Dear colleague,

A layer of parallel copper redistribution lines in polyimide has two in-plane expansion coefficients, $\alpha_\parallel$ along the lines and $\alpha_\perp$ across them. In the model below, a change of stiffness moves them in opposite directions, and added copper can move $\alpha_\perp$ either way, depending on how much is already there.

**The two coefficients**

Take long stripes of copper (index c) and polyimide (index p), of equal thickness and bonded along their side walls, with area fractions $f_c=f$ and $f_p=1-f$. The layer is flat, carries no external load and has no substrate. It is thin compared with the width of every stripe, so I treat each stripe as being in uniform plane stress and leave out the zones at walls and ends. Both solids are linear elastic and isotropic, with Young's moduli $E_i$, Poisson ratios $\nu_i$ and expansion coefficients $\alpha_i$ independent of temperature. Tension counts as positive, and the layer is free of stress until its temperature rises by $\theta$.

Bonding gives all stripes the same lengthwise strain $\alpha_\parallel\theta$. The normal stress across the lines is continuous at each wall and vanishes at the free edge, so it is zero throughout. Each stripe thus carries the uniaxial stress $\sigma_i=E_i(\alpha_\parallel-\alpha_i)\theta$. Zero net force, $\sum_i f_i\sigma_i=0$, gives

$$\alpha_\parallel=\frac{\sum_i f_iE_i\alpha_i}{\sum_i f_iE_i}.\tag{1}$$

The strain across stripe $i$ is $\alpha_i\theta-\nu_i\sigma_i/E_i$. The widths add, so

$$\alpha_\perp=\sum_i f_i(1+\nu_i)\alpha_i-\bar\nu\,\alpha_\parallel,\qquad \bar\nu=\sum_i f_i\nu_i.\tag{2}$$

Neither equation contains the pitch. If you halve lines and gaps together and the layer remains thin compared with both, the coefficients stay as they were.

To reason about other changes, define

$$\Delta=\alpha_p-\alpha_c,\qquad u=\frac{(1-f)E_p}{fE_c},\qquad b=\frac{u}{1+u}\,\Delta.$$

Here $\Delta$ is the expansion mismatch and $u$ is the ratio of the lengthwise stiffnesses of polyimide and copper. Equations (1) and (2) become

$$\alpha_\parallel=\alpha_c+b,\qquad \alpha_\perp=\alpha_c+(1-f)(1+\nu_p)\Delta-\bar\nu\,b.\tag{3}$$

For $\Delta>0$, heating puts the copper in tension and the polyimide in compression, and $b$ is the elastic stretch of the copper per kelvin. The middle term of $\alpha_\perp$ is the excess that rigid lines would give: the mismatch of the polyimide, enlarged by $1+\nu_p$ because the lengthwise compression makes it spread sideways. The last term is the Poisson contraction that accompanies the stretch $b$.

**The starting layer**

For copper I take the compiled room-temperature values $C_{11}$ = 168.3 GPa, $C_{12}$ = 121.2 GPa and $C_{44}$ = 75.7 GPa (Blaschke), and $\alpha_c$ = 16.5 ppm/K (Kaye and Laby). I model the lines as isotropic, with bulk modulus $B=(C_{11}+2C_{12})/3$ and a shear modulus $G$ equal to the mean of the Voigt and Reuss values,

$$G_V=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad G_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})}.$$

Then $E_c=9BG/(3B+G)$ = 128 GPa and $\nu_c=E_c/(2G)-1$ = 0.345.

For a model polyimide I assume $E_p$ = 3 GPa, $\nu_p$ = 0.35 and $\alpha_p$ = 50 ppm/K, so all results below belong to this model layer. At $f$ = 0.5 it has $u$ = 0.0235, $b$ = 0.769 ppm/K and $\bar\nu$ = 0.347. Its coefficients are $\alpha_\parallel$ = 17.3 ppm/K and $\alpha_\perp$ = 38.8 ppm/K.

**Five changes, by reasoning**

Each change starts from this layer; a prime marks a new value and $\delta$ means new minus old. Since $u$ is small, I estimate with two rules. First, I scale $b$ in proportion to $u\Delta$. Second, where a change alters the middle term of $\alpha_\perp$ in (3), I keep that alteration and drop the one in the last term.

*1. More copper.* Raise $f$ to 0.6. Less polyimide now pulls on more copper, so $\alpha_\parallel$ falls: $\delta\alpha_\parallel\approx b(u'/u-1)$ = −0.256 ppm/K. Across the lines, copper replaces polyimide that was both expanding and spreading, so $\alpha_\perp$ falls too: $\delta\alpha_\perp\approx-(1+\nu_p)\Delta\,\delta f$ = −4.52 ppm/K.

*2. Stiffer polyimide.* Double $E_p$. The polyimide stretches the copper about twice as far, so $\delta\alpha_\parallel\approx b$ = 0.769 ppm/K. The middle term contains no modulus, so the sideways response is the added Poisson contraction: $\delta\alpha_\perp\approx-\bar\nu b$ = −0.267 ppm/K.

*3. Polyimide of lower expansion.* Lower $\alpha_p$ to an assumed 30 ppm/K. Both coefficients exceed $\alpha_c$ by amounts proportional to $\Delta$, so both fall. Along the lines, $\delta\alpha_\parallel=(b/\Delta)\,\delta\alpha_p$ = −0.459 ppm/K. Across them, $\delta\alpha_\perp\approx(1-f)(1+\nu_p)\,\delta\alpha_p$ = −13.5 ppm/K.

*4. A larger Poisson ratio.* Raise $\nu_p$ to an assumed 0.45. Equation (1) contains no Poisson ratio, so $\alpha_\parallel$ is unchanged. The same lengthwise compression now spreads the polyimide further, so $\alpha_\perp$ rises: $\delta\alpha_\perp\approx(1-f)\Delta\,\delta\nu_p$ = 1.68 ppm/K.

*5. Oriented copper.* Make each line a crystal with its cube axes along the line, across it and normal to the layer. A cubic crystal expands isotropically, and uniaxial stress along a cube axis produces no shear in these axes. The derivation therefore holds with

$$E_c'=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}},\qquad \nu_c'=\frac{C_{12}}{C_{11}+C_{12}},$$

which are 66.8 GPa and 0.419. The lines are softer, and $u$ grows by the factor $k=E_c/E_c'$ = 1.91. The signs are thus those of change 2, and the larger Poisson ratio adds to the contraction: $\delta\alpha_\parallel\approx(k-1)b$ = 0.701 ppm/K and $\delta\alpha_\perp\approx-(k\bar\nu'-\bar\nu)b$ = −0.298 ppm/K.

**The same changes, by calculation**

Equations (1) and (2), evaluated without the two rules, give the following values in ppm/K.

| Change | $\alpha_\parallel$ | $\delta\alpha_\parallel$ | $\alpha_\perp$ | $\delta\alpha_\perp$ |
|---|---|---|---|---|
| Starting layer | 17.3 | 0 | 38.8 | 0 |
| 1. More copper | 17.0 | −0.252 | 34.4 | −4.43 |
| 2. Stiffer polyimide | 18.0 | 0.734 | 38.6 | −0.255 |
| 3. Lower $\alpha_p$ | 16.8 | −0.459 | 25.5 | −13.3 |
| 4. Larger $\nu_p$ | 17.3 | 0 | 40.5 | 1.64 |
| 5. Oriented copper | 17.9 | 0.671 | 38.6 | −0.286 |

Every predicted sign holds, and the largest relative error of an estimated shift is 4.7 percent. None of the five changes moves $\alpha_\parallel$ by as much as 1 ppm/K. You should look for changes 1, 3 and 4 across the lines, where their effect is larger, and for changes 2 and 5 along them.

The pair of shifts also gives you a test of the cause. The Young's moduli enter (3) through $b$ alone, so a change of either one, of any size and with the other parameters fixed, obeys $\delta\alpha_\perp=-\bar\nu\,\delta\alpha_\parallel$.

**A sixth change: the first copper in bare polyimide**

Start now from $f=0$, where $u$ is not small, and add a little copper. Write $r=E_c/E_p$, here 42.6, and work to first order in $f$. Replacing polyimide by copper lowers $\alpha_\perp$ by $f\Delta$, and the narrowing of the stretched copper lowers it by a further $\nu_cf\Delta$. But the lines also reduce $\alpha_\parallel$ by $rf\Delta$, and the polyimide answers by spreading, which adds $\nu_prf\Delta$. The net shift is

$$\delta\alpha_\perp\approx(g-1)f\Delta,\qquad g=\nu_pr-\nu_c.$$

With $g$ = 14.6, I predict that adding the solid of lower expansion raises $\alpha_\perp$, at an initial rate of 4.54 ppm/K per percentage point of copper.

For the calculation put $s=1+(r-1)f$. Equation (2) and its derivative become

$$\alpha_\perp=\alpha_p+\Delta\left[\frac{g\,f(1-f)}{s}-f\right],\qquad \frac{d\alpha_\perp}{df}=\Delta\left[\frac{g\,(r-s^2)}{(r-1)s^2}-1\right].\tag{4}$$

At $f=0$ the slope is $(g-1)\Delta$, as argued. For $\Delta>0$, $r>1$ and $g>1$, the slope falls steadily as $f$ grows and passes through zero at

$$f_*=\frac{1}{r-1}\left(\sqrt{\frac{g\,r}{g+r-1}}-1\right).$$

In the model $f_*$ = 0.0559, and there $\alpha_\perp$ reaches its maximum of 55.9 ppm/K. By (4), it returns to $\alpha_p$ at $f_0=(g-1)/(g+r-1)$ = 0.242. For $0<f<f_0$ the layer therefore expands across its lines more than either solid does by itself. Adding copper raises $\alpha_\perp$ below $f_*$ and lowers it above $f_*$, the range in which change 1 lies.

The two coefficients part as soon as copper is added: $\alpha_\parallel$ drops steeply toward $\alpha_c$, while $\alpha_\perp$ first climbs to its maximum at $f_*$ and then falls almost linearly. The curves show (1) and (2) against $f$ for isotropic copper in the model polyimide, with $E_p$ = 3 GPa and $\nu_p$ = 0.35 held fixed. Both start at $\alpha_p$ = 50 ppm/K in bare polyimide and end at $\alpha_c$ = 16.5 ppm/K in solid copper.

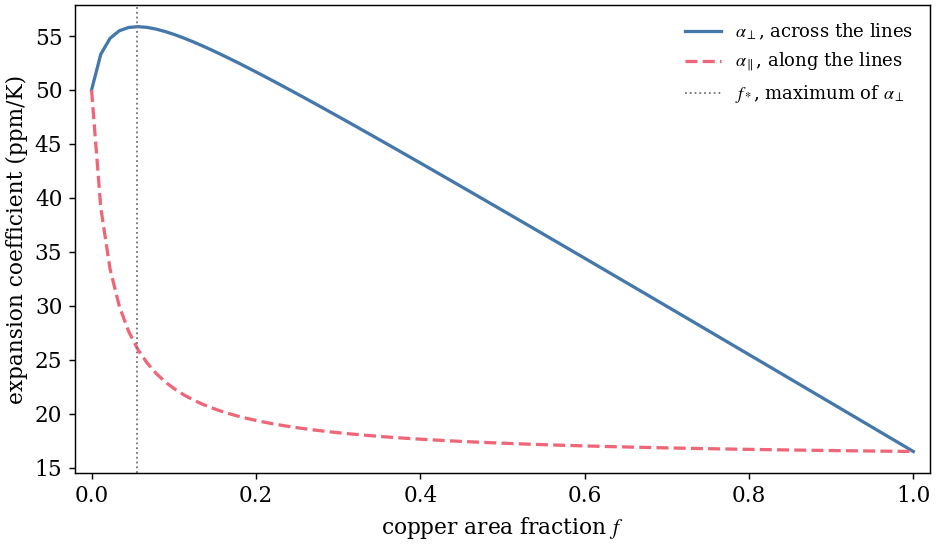

